# Adatom collection from a mask of finite width: limits and scaling

## Model and result

I take long, parallel InAs trench openings of width $w_o$ on silicon, separated by mask stripes of width $w_m$ in a periodic array. The coordinate $x$ runs across one stripe, with $x=0$ on its midline, and nothing varies along the trenches.

My premises are:

- Indium impinges with the same flux $F$ (atoms per area and time) on mask and opening.
- On the mask an adatom diffuses with coefficient $D$ and desorbs after a mean residence time $\tau$. Adatoms neither interact nor nucleate there.
- The openings absorb perfectly: the adatom density $n$ vanishes at both mask edges, and every indium atom that enters an opening, from the vapour or from the mask, is incorporated.
- The state is steady.

I define the enhancement $G$ as the indium incorporated per time and opening area, averaged over the width of the opening, divided by $F$. It says nothing about the growth profile inside the trench.

With the diffusion length $L_m=\sqrt{D\tau}$, the balance on the mask is

$$D\,n''-\frac{n}{\tau}+F=0,\qquad n(\pm w_m/2)=0,$$

and its solution is

$$n(x)=F\tau\left[1-\frac{\cosh(x/L_m)}{\cosh(w_m/2L_m)}\right].$$

The current leaving through the right edge, per unit trench length, is

$$-D\,n'(w_m/2)=F L_m\tanh\frac{w_m}{2L_m}.$$

By symmetry the left edge passes the same current. Each opening has a mask edge on either side, so it receives two such currents in addition to its direct supply $Fw_o$. Dividing the sum by $Fw_o$ gives

$$\boxed{G=1+\frac{2L_m}{w_o}\tanh\frac{w_m}{2L_m}}$$

As a check on the bookkeeping, I integrate the desorption rate $n/\tau$ over the stripe and obtain $Fw_m-2FL_m\tanh(w_m/2L_m)$. Desorption and collection together account for the whole supply $Fw_m$.

## Dimensional analysis

The inputs are $F$, $D$, $\tau$, $w_m$ and $w_o$. Counting atoms, length and time as independent dimensions, I have five quantities and three dimensions, hence two dimensionless groups. $F$ alone carries the atom count, so it cannot enter $G$. I choose

$$u=\frac{w_m}{2L_m},\qquad r=\frac{w_m}{w_o},$$

and the result becomes

$$G=1+r\,\eta(u),\qquad \eta(u)=\frac{\tanh u}{u}.$$

The two groups have separate jobs. The ratio $r$ is the mask supply per unit of direct supply. The efficiency $\eta$ is the fraction of the atoms impinging on the mask that reaches an opening.

The excess $G-1$ depends on three lengths and is unchanged when all three are multiplied by one factor. Its logarithmic slopes must therefore add to zero. With $z=w_m/L_m=2u$, differentiation gives

$$\frac{\partial\ln(G-1)}{\partial\ln w_m}=\frac{z}{\sinh z},\qquad
\frac{\partial\ln(G-1)}{\partial\ln L_m}=1-\frac{z}{\sinh z},\qquad
\frac{\partial\ln(G-1)}{\partial\ln w_o}=-1,$$

and the sum is indeed zero. Since $z/\sinh z$ falls steadily from 1 to 0 as $z$ grows, the control of the excess passes from the mask width to the diffusion length.

## Mask width

**Narrow mask, $w_m\ll 2L_m$.** The series $\tanh u=u-u^3/3+2u^5/15-\dots$ gives

$$G\simeq 1+\frac{w_m}{w_o}-\frac{w_m^3}{12L_m^2w_o}.$$

The first two terms express complete collection. I can recover the third without the full solution. If desorption is dropped from the balance, the density is the parabola

$$n_0(x)=\frac{F}{2D}\left(\frac{w_m^2}{4}-x^2\right).$$

Putting desorption back as a small loss from this profile removes

$$\int_{-w_m/2}^{w_m/2}\frac{n_0}{\tau}\,dx=\frac{Fw_m^3}{12D\tau}=\frac{Fw_m^3}{12L_m^2}$$

atoms per time and trench length. Division by $Fw_o$ reproduces the correction. One factor $w_m$ comes from the collecting width and two from the time an atom needs to diffuse out.

The two narrow-mask forms also bracket the result. For $u>0$ the slope of $\tanh u$ is below 1, so $\tanh u<u$. The derivative of $\tanh u-u+u^3/3$ is $u^2-\tanh^2u$, which is then positive. Hence

$$1+\frac{w_m}{w_o}-\frac{w_m^3}{12L_m^2w_o}<G<1+\frac{w_m}{w_o}$$

for every positive mask width.

**Wide mask, $w_m\gg 2L_m$.** Here I use the identity $1-\tanh u=2/(e^{2u}+1)$, which gives

$$G\simeq 1+\frac{2L_m}{w_o}\left(1-2e^{-w_m/L_m}\right).$$

Each edge then collects as much as a strip of width $L_m$ with complete collection would. The correction is exponential because the two edges influence each other through the tails of their depletion zones.

## Diffusion length

At fixed widths the same two regimes appear in reverse order.

- For $L_m\ll w_m/2$ the excess is $2L_m/w_o$. It grows linearly with $L_m$ and does not depend on $w_m$ at leading order.
- For $L_m\gg w_m/2$ the excess saturates at $w_m/w_o$, and the remaining deficit is $w_m^3/(12L_m^2w_o)$. Doubling $L_m$ in this regime cuts the leading deficit to a quarter.

Temperature enters through $L_m$. I assume $D\propto e^{-E_d/k_BT}$ and $\tau\propto e^{E_a/k_BT}$ with constant prefactors, where $E_d$ is the diffusion barrier and $E_a$ the desorption energy. Then

$$L_m\propto\exp\frac{E_a-E_d}{2k_BT},$$

and the chain rule gives

$$\frac{d\ln(G-1)}{d(1/k_BT)}=\frac{E_a-E_d}{2}\left(1-\frac{z}{\sinh z}\right).$$

The apparent energy read from an Arrhenius plot of $G-1$ thus runs from $(E_a-E_d)/2$ for wide masks to zero for narrow ones. For $E_a>E_d$ the excess falls on heating.

## Opening width

**Fixed mask width.** The excess is proportional to $1/w_o$ throughout. Migration and direct impingement contribute equally, so that $G=2$, at

$$w_o^*=2L_m\tanh\frac{w_m}{2L_m}.$$

This width is smaller than both $w_m$ and $2L_m$. For $w_o\ll w_o^*$ I have $G\simeq w_o^*/w_o$, with 1 as the correction. For $w_o\gg w_o^*$ the enhancement tends to 1, with $w_o^*/w_o$ as the correction. The divergence of $G$ for narrow openings belongs to the normalisation by area: the number of atoms collected per time and trench length tends to the finite value $Fw_o^*$.

**Fixed period.** With $p=w_m+w_o$ held constant, widening the opening also narrows the mask. Setting $w_m=p-w_o$ and expanding for small $w_o$, I find

$$G=\frac{2L_m}{w_o}\,t+t^2+O(w_o),\qquad t=\tanh\frac{p}{2L_m}.$$

The constant term is $t^2$ instead of 1, because each bit of added opening takes away mask that was already supplying atoms. At the other end, $w_m\to0$, the enhancement is $1+w_m/p$ to first order.

**Fixed shape.** If I multiply both widths by $\lambda$, $r$ stays constant and $u$ is proportional to $\lambda$. Shrinking the pattern drives $G$ up to the ceiling $1+r$, with a leading deficit proportional to $\lambda^2$. Enlarging it lowers the excess, at leading order as $1/\lambda$ once $w_m\gg2L_m$.

## Where the crossovers lie

The narrow and wide forms of the excess, $w_m/w_o$ and $2L_m/w_o$, meet at $w_m=2L_m$. There the true excess is $\tanh 1=$ 0.762 times their common value.

A second criterion asks where mask width and diffusion length have equal logarithmic slopes. This requires $z/\sinh z=1/2$, which has one positive root because the left side decreases steadily.

A third criterion sets a tolerance $\varepsilon$. The narrow form is accepted until the true excess has dropped to $1-\varepsilon$ of it, where $\tanh u/u=1-\varepsilon$. The wide form is accepted once the true excess has risen to $1-\varepsilon$ of it, at

$$\frac{w_m}{L_m}=\ln\frac{2-\varepsilon}{\varepsilon}.$$

For $\varepsilon=$ 0.1 and an assumed indium diffusion length of 1000 nm on the mask, I get:

| Criterion | $w_m/L_m$ | $w_m$ (nm) |
|---|---:|---:|
| End of narrow regime | 1.17 | 1168 |
| Leading forms meet | 2 | 2000 |
| Equal slopes | 2.18 | 2177 |
| Start of wide regime | 2.94 | 2944 |

## Numbers for the InAs trenches

I set the trench width to 200 nm and the mask width to 1500 nm. The diffusion length is the assumed one above, so the numbers that follow belong to the model.

The groups are $u=$ 0.750 and $r=$ 7.50. The collection efficiency is $\eta=$ 0.847, and the enhancement is

$G=$ 7.35.

Complete collection would give 8.50, and the narrow form with its correction gives 7.09. These two values bracket $G$, as the inequality requires. The wide form gives 11. The chosen mask lies between the two tolerance limits in the table, so I keep the full hyperbolic tangent.

The enhancement leaves the narrow form gradually as the mask widens and levels off towards the wide form, staying below both where they cross at $w_m=2L_m$. The plot shows $G$ and its two leading forms against the mask width, with $w_o=$ 200 nm and $L_m=$ 1000 nm held fixed.

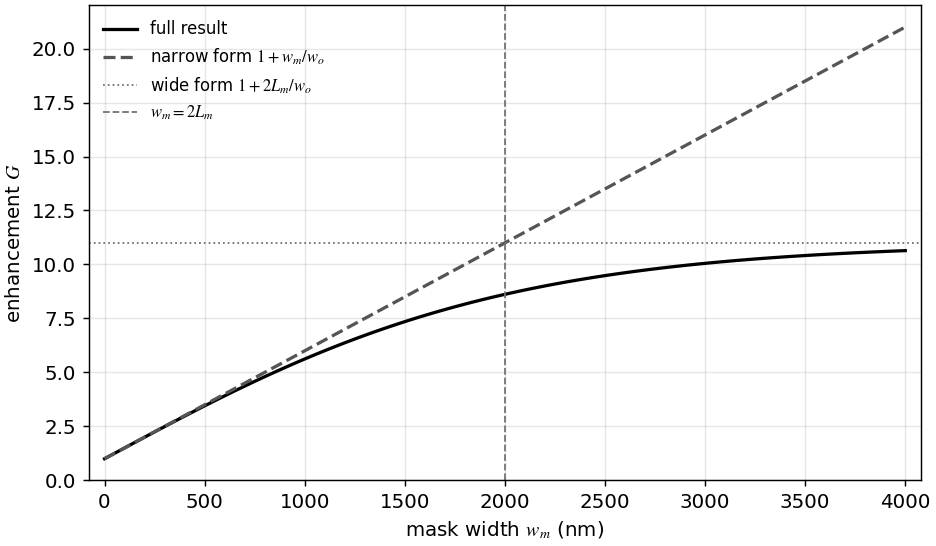

For the same opening and diffusion length, a sweep of the mask width gives:

| $w_m$ (nm) | Narrow form $1+w_m/w_o$ | $G$ | Wide form $1+2L_m/w_o$ |
|---:|---:|---:|---:|
| 200 | 2.000 | 1.997 | 11.000 |
| 600 | 4.000 | 3.913 | 11.000 |
| 1500 | 8.500 | 7.351 | 11.000 |
| 3000 | 16.000 | 10.051 | 11.000 |
| 8000 | 41.000 | 10.993 | 11.000 |

Back at the chosen mask, halving the diffusion length changes $G$ to 5.53, and doubling it changes $G$ to 8.17. The second change is smaller than the first because $G$ approaches its ceiling. Migration would match direct impingement in an opening of $w_o^*=$ 1270 nm. The chosen trench is narrower, so most of its indium comes from the mask.

To turn $G$ into a rate, I let the indium supply set the growth and take a rate of 0.1 nm/s from direct impingement alone. The mean rate in the trench is then 0.735 nm/s. A mean thickness of 100 nm takes 136 s instead of 1000 s.

For the temperature dependence I assign the assumed diffusion length to 823 K and assume $E_a-E_d=$ 1.0 eV. The logarithmic slope with respect to $L_m$ is 0.296, and the apparent energy of the excess is 0.148 eV. Heating to 843 K shortens the diffusion length to 846 nm and lowers $G$ to 7.00.

## Reading the diffusion length from two masks

The crossover region also tells me where a pair of trenches reveals $L_m$. I compare mask widths $w_m$ and $2w_m$ at the same opening width and growth conditions, and form the ratio of the excesses:

$$\rho=\frac{G(2w_m)-1}{G(w_m)-1}=\frac{\tanh2u}{\tanh u}=\frac{2}{1+\tanh^2u}.$$

The opening width has cancelled. Solving for $u$ gives

$$L_m=\frac{w_m}{2\,\operatorname{artanh}\sqrt{2/\rho-1}},\qquad 1<\rho<2.$$

The limits are visible in $\rho$: it tends to 2 for narrow masks, where the excess doubles with the mask, and to 1 for wide masks, where the added width contributes nothing at leading order.

A small relative error in $\rho$ is multiplied on its way to $L_m$ by

$$A=\frac{d\ln L_m}{d\ln\rho}=\frac{\cosh z}{z\tanh(z/2)},\qquad z=\frac{w_m}{L_m}.$$

$A$ diverges as $2/z^2$ for small $z$ and as $e^z/(2z)$ for large $z$. Setting the derivative of $\ln A$ to zero gives

$$\tanh z=\frac1z+\frac1{\sinh z}.$$

The left side rises and the right side falls, so there is a single minimum. It lies at $w_m=$ 1.74 $L_m$, where $A=$ 2.41.

For the chosen mask and its double, the model gives $\rho=$ 1.43 and $A=$ 2.47. An error of 2 % in $\rho$ becomes, to first order, an error of 4.94 % in $L_m$. The two-mask measurement is thus best conditioned when the narrower stripe is somewhat below $2L_m$ and its double is above it, on opposite sides of the point where the leading forms meet.